INTERFACE STATE DENSITY FROM THE DISPERSION OF THE SECOND CAPACITANCE STEP
Margin comments on a metal/SiN/AlGaN/GaN gate stack

Result:

q² D_it = C_d (q ΔV/ΔE) − C_d − C_b,  with ΔE = kT ln(f₁/f₂).

C_d and C_b are the capacitances per area of the insulator and the barrier, and q is the positive elementary charge. ΔV = V(f₁) − V(f₂) is the difference between the gate voltages at which the second step sets in, with f₁ > f₂. D_it counts states at the insulator/barrier interface per area and per energy. The channel electron gas has a fixed potential, both for the slow gate sweep and for the test signal, and serves as the zero of potential.

A. SETTING AND CONVENTIONS

1. On "second step".
Once the channel is filled, a test signal at the gate sees the insulator and the barrier in series, so the capacitance is C_d C_b/(C_d + C_b). Electrons that follow the signal at the insulator/barrier interface add a response X in parallel with C_b, because their charge sits at the node between the two layers and returns to the channel. The capacitance becomes

C_m = C_d (C_b + X)/(C_d + C_b + X).

It rises with X from the series value and tends to C_d as X → ∞. This rise is the second step.

2. On "onset".
The onset at frequency f is the gate voltage at which C_m, on its way up, first reaches a chosen level above the first plateau. The level is the same for both frequencies. C_m is read as the real part of Y/(jω), where Y is the gate admittance per area, ω = 2πf, and signals vary as exp(jωt).

3. On the energy scale.
Let E be the depth of the Fermi level below the barrier's conduction band edge at the interface. The interface states ride with that band edge. When the interface potential ψ rises by Δψ, the band edge drops by qΔψ while the Fermi level stays with the channel, so E shrinks by qΔψ.

4. On the factor q in front of ΔV.
The ratio q ΔV/ΔE is a pure number. With ΔV in volts and ΔE in electronvolts it is the quotient of the two readings. Every term of the result is then a capacitance per area, and division by q² turns each into a density of states.

B. FIRST DERIVATION: EMISSION LIMIT AND CHARGE BALANCE

5. Emission rate.
A state captures electrons at the rate c n when it is empty, where n is the density of free electrons at the interface and c a capture coefficient. It emits at the rate e when it is full. With Boltzmann statistics, c n = ν exp(−E/kT), where ν is c times the effective density of band states. Detailed balance for a state that lies at the Fermi level, hence half filled, requires e = c n. A state at depth E therefore emits at the rate

e(E) = ν exp(−E/kT).

The spin degeneracy of the state is absorbed in its energy.

6. The window.
Take a state as able to follow the test signal if e ≥ 2πf, and as frozen otherwise. The deepest state that follows lies at

E(f) = kT ln[ν/(2πf)].

As the gate voltage rises, the Fermi level climbs through frozen states without any signal from them. The step sets in when it reaches depth E(f). A lower frequency gives a larger depth, hence an earlier onset, and ΔV is positive. Subtraction removes ν:

ΔE = E(f₂) − E(f₁) = kT ln(f₁/f₂).

Between the two onsets the Fermi level crosses this window, so Δψ = ΔE/q.

7. The charge balance.
Compare the two dc states at the two onsets. The insulator voltage grows by ΔV − Δψ, so the gate gains the charge C_d (ΔV − Δψ) per area. The barrier voltage grows by Δψ, so the field in the barrier accounts for the charge C_b Δψ. Gauss's law at the interface assigns the difference to the electrons that entered the states, ΔN per area:

C_d (ΔV − Δψ) = C_b Δψ + q ΔN.

Fixed charge and polarisation charge are the same in both states and cancel.

8. The number of electrons.
Let F₁ and F₂ be the Fermi occupations at the onsets for f₁ and f₂. Then

ΔN = ∫ D_it (F₁ − F₂) dE′,

with E′ the energy of a state relative to the band edge. The two occupations are the same function displaced by ΔE, so ∫ (F₁ − F₂) dE′ = ΔE at any temperature. With D_it defined as the mean under the weight (F₁ − F₂)/ΔE, this gives ΔN = D_it ΔE.

9. Result of the first route.
Insert Δψ = ΔE/q and ΔN = D_it ΔE, then multiply by q/ΔE:

C_d (q ΔV/ΔE) − C_d = C_b + q² D_it.

This is the stated result. The term −C_d removes the part of the gate step that moves the interface potential itself. The term −C_b removes the charge imaged in the channel.

C. SECOND DERIVATION: CONTOUR OF THE ADMITTANCE AND MINIMUM OF THE FREE ENERGY

This route needs no sharp line between states that follow and states that are frozen. It finds the full response of a uniform continuum, and it finds the bias dependence from a minimum principle.

10. One state under a small signal.
The occupation F obeys dF/dt = c n (1 − F) − e F. In the steady state e = c n (1 − F)/F, so c n + e = c n/F. Let δn and δF be the small amplitudes at frequency ω, and set τ = 1/(c n). The linear terms give

jω δF = c δn (1 − F) − (c n/F) δF,

δF = F(1 − F) (δn/n)/(1 + jωτF).

The free electrons at the interface stay in equilibrium with the channel, so δn/n = q δψ/kT.

11. The continuum.
The charge response per area is X = q² D_it ∫ F(1 − F)/(1 + jωτF) dE′/kT. Since dF = −F(1 − F) dE′/kT, the integral runs over F from 0 to 1:

X = q² D_it ln(1 + jωτ)/(jωτ).

For ωτ → 0 this tends to q² D_it, and for ωτ → ∞ to zero.

12. The contour.
Write w = ωτ, and measure the responses in units of C_d: b = C_b/C_d and s = q² D_it/C_d. With

A = 1 + b + s arctan(w)/w,  B = s ln(1 + w²)/(2w),

the capacitance from comment 1 becomes

Re C_m/C_d = 1 − A/(A² + B²).

Bias and frequency enter through the product w alone. A sweep to higher gate voltage lowers τ, so w falls steadily during the sweep. Any level between the two limits of Re C_m is therefore first reached at one value w_on, the same for both frequencies. Hence f₁τ₁ = f₂τ₂ at the two onsets. Since 1/τ = ν exp(−E/kT),

ln(f₁/f₂) = ln(τ₂/τ₁) = (E₂ − E₁)/kT.

The Fermi level moves by ΔE = kT ln(f₁/f₂) between the onsets, whatever level was chosen.

13. The free energy.
Let N electrons per area occupy the states, and let u(N) be their free energy at ψ = 0. Its slope du/dN is the Fermi level relative to the states, up to a constant. Let σ₀ be the fixed interface charge, with constant built-in voltages absorbed in V. For linear dielectrics between electrodes at potentials V and 0, the field energy less the work of the gate supply is the maximum over trial values of ψ of

(σ₀ − qN) ψ − C_d (V − ψ)²/2 − C_b ψ²/2.

The maximum is found by completing the square. With u(N) added, the function to be minimised over N is

G(N) = u(N) + (C_d V + σ₀ − qN)²/[2(C_d + C_b)] − C_d V²/2.

14. The shift of the minimum.
For a uniform density dN = D_it dε, where ε is the Fermi level relative to the states. The condition dG/dN = 0 reads

du/dN = q (C_d V + σ₀ − qN)/(C_d + C_b).

The second derivative 1/D_it + q²/(C_d + C_b) is positive, so this is a minimum. A change of gate voltage shifts it by

(C_d + C_b) dε = q C_d dV − q² D_it dε,

or q dV/dε = (C_d + C_b + q² D_it)/C_d. The right side is constant, so the relation holds for finite steps. Setting Δε = ΔE from comment 12 and solving for D_it returns the stated result.

D. WHAT EACH ROUTE ASSUMES

15. Shared premises.
(a) The channel has a fixed potential and no series resistance.
(b) C_d and C_b are constant, and the layers between gate and channel carry no charge that varies with bias, apart from the interface states. The charge of free electrons at the interface is left out of the balance.
(c) Free electrons at the interface stay in equilibrium with the channel during the sweep and under the test signal. The exchange between band and states is thus the slow step.
(d) The sweep is slow enough for the states to reach their steady occupation at each bias.
(e) The capture prefactor ν is the same across the window.

16. First route.
It adds a sharp criterion, e = 2πf, and ties the onset to the moment when the Fermi level meets that state. In return the density may vary with energy, and D_it is the weighted mean of comment 8.

17. Second route.
It drops the sharp criterion and allows any level of the step. In return it takes D_it as uniform over all energies where the occupation changes or responds. It also takes the signal as small, qδψ ≪ kT, so that the rate equation may be linearised.

18. What the two routes share in substance.
Both need the displacement of the Fermi level per volt at the gate, one from Gauss's law and the other from a minimum of free energy. Both need the rate ν exp(−E/kT), one as an emission limit and the other as the time scale of a continuum.

E. NUMBERS FOR A MODEL STACK

19. Parameters.
The model has the layer order LPCVD SiN/AlGaN/GaN. Its insulator has an assumed thickness of 20 nm and an assumed relative permittivity of 7. Its barrier has an assumed thickness of 20 nm and an assumed relative permittivity of 9.5. The temperature is 400 K, and the frequencies are f₁ = 100 kHz and f₂ = 100 Hz. All densities below belong to this model.

In units of a density of states the two layers count as

C_d/q² = 1.93 × 10¹² eV⁻¹ cm⁻²,
C_b/q² = 2.63 × 10¹² eV⁻¹ cm⁻².

20. The density.
The made-up onset readings are 2.00 V at f₂ and 3.20 V at f₁, so ΔV = 1.20 V. The window is ΔE = 0.238 eV, and q ΔV/ΔE = 5.04. The result is

D_it = 5.19 × 10¹² eV⁻¹ cm⁻².

Leaving out −C_b would raise this to 7.81 × 10¹² eV⁻¹ cm⁻².

21. On a shift with D_it = 0.
Solved for the shift, the result reads ΔV = (ΔE/q)[1 + (C_b + q² D_it)/C_d]. For D_it → 0 it tends to 0.561 V in this model, not to zero. There is no contradiction. In that limit the two bounds of Re C_m in comment 12 coincide, and the step carried by the states vanishes. The limiting shift belongs to a step of vanishing height. A measured shift below it by more than the reading error would give a negative D_it and so contradict at least one premise.

22. On reading errors.
The result is linear in ΔV, so an error δV changes the density by C_d δV/(q ΔE). For δV = 50 mV the change is 4.06 × 10¹¹ eV⁻¹ cm⁻². At fixed C_d and T, a wider frequency ratio lowers it in proportion to 1/ln(f₁/f₂).

F. WHERE THE WINDOW LIES

23. Width and position.
The width ΔE does not contain ν, but the position does. With an assumed ν = 1 × 10¹² s⁻¹, the criterion of the first route places the window between depths of 0.492 eV and 0.730 eV below the band edge.

24. Position and chosen level.
In the second route the Fermi depth at onset is E = kT ln[w_on ν/(2πf)]. If the level is set at a fraction 0.1 of the way between the two limits of Re C_m, the model gives w_on = 38.9. The Fermi level at onset then lies deeper by kT ln w_on = 0.126 eV than the first route states, at both frequencies alike. An energy axis for D_it thus needs ν and the onset criterion, while the value of D_it for uniform states needs neither.

Re C_m/C_d from comment 12 is plotted against the Fermi depth E at f₁ and f₂, for the layer capacitances of the model stack with T = 400 K, ν = 1 × 10¹² s⁻¹ and a uniform D_it = 5.19 × 10¹² eV⁻¹ cm⁻². A sweep to higher gate voltage runs from right to left, and the two curves are the same step displaced by ΔE = 0.238 eV. Each reaches the onset level at a greater depth than the first route's E(f), by the same amount at both frequencies.

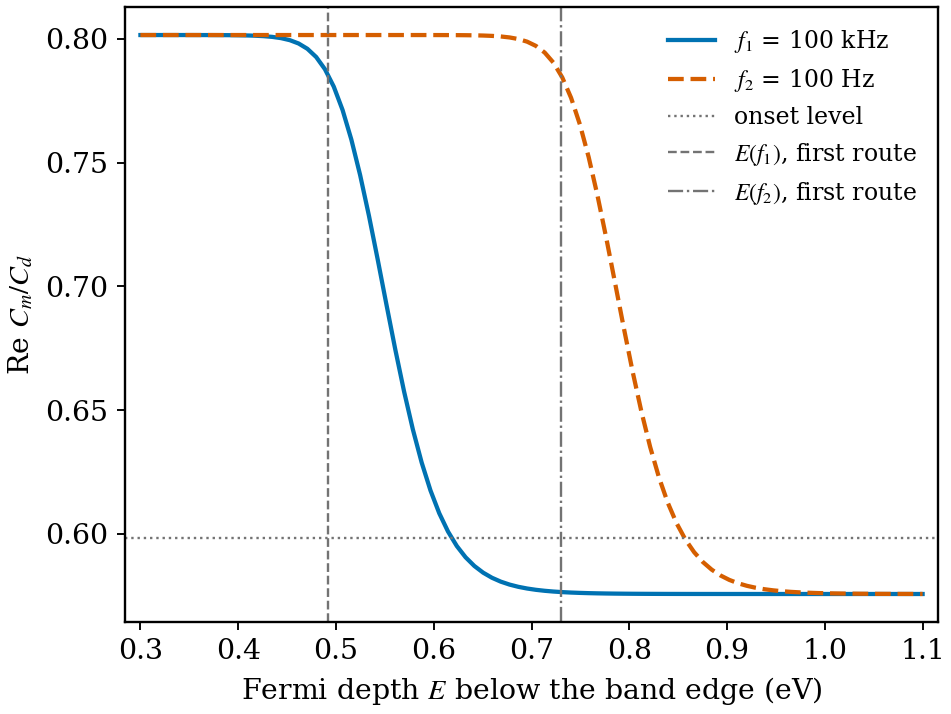

25. On the slow sweep.
By comment 10 a state relaxes at the rate 1/(τF), which is at least 1/τ. The largest τ between the onsets occurs at the onset for f₂ and equals w_on/(2πf₂) = 61.9 ms. A dwell of many times this value at each bias point satisfies premise (d) between the onsets.

26. On a capture prefactor that varies.
Let ν₁ and ν₂ be the prefactors at the shallow and the deep edge. The criterion of comment 6 then gives

ΔE = kT [ln(f₁/f₂) + ln(ν₂/ν₁)].

For ν₂/ν₁ = 5 the same readings yield 3.35 × 10¹² eV⁻¹ cm⁻² instead of 5.19 × 10¹² eV⁻¹ cm⁻². The frequency ratio sets the window by itself when ν₁ = ν₂.

G. SPLITTING THE RANGE INTO DECADES

27. A profile.
With made-up onset readings at the intermediate frequencies, the result applies to each decade in turn. Each window is kT ln 10 = 0.0794 eV wide.

Decade (kHz)  |  ΔV (V)  |  D_it (eV⁻¹ cm⁻²)
0.1 to 1.0  |  0.30  |  2.75 × 10¹²
1.0 to 10.0  |  0.38  |  4.70 × 10¹²
10.0 to 100.0  |  0.52  |  8.11 × 10¹²

Higher frequencies belong to shallower states, so these readings describe a density that grows towards the band edge. The windows are equally wide and the result is linear in ΔV. The arithmetic mean of the three densities is therefore the value for the whole range.

28. How sharp a window is.
The weight F₁ − F₂ of comment 8 has thermal tails beyond the window. With a = ΔE/kT = ln(f₁/f₂), integration of the two Fermi functions across the window gives the share of the weight that lies inside:

share = 1 − (2/a)[ln 2 − ln(1 + exp(−a))].

It is 80.0 percent for the whole range and 48.1 percent for one decade. In this first-route reading, a finer division of frequencies narrows the nominal windows but not the thermal tails. Neighbouring entries of the table therefore share states.

H. THE CHANNEL AS GROUND

29. What a finite channel response changes.
Suppose the channel potential moves by φ when the channel takes up the charge C_q φ per area. The barrier then carries C_b (ψ − φ) = C_q φ, which gives φ = C_b ψ/(C_b + C_q). The charge drawn below the interface is C_b′ψ, with

C_b′ = C_b C_q/(C_b + C_q).

The result keeps its form with C_b′ in place of C_b, and the fixed potential is the limit C_q → ∞. For one parabolic subband with twofold spin degeneracy, filled to many kT above its edge, the density of states m/(πħ²) gives C_q = q² m/(πħ²). With an assumed mass of 0.2 electron masses, D_it rises by 8.00 × 10¹⁰ eV⁻¹ cm⁻². The sign follows from C_b′ < C_b: a channel that yields takes less charge, and the same ΔV leaves more for the states.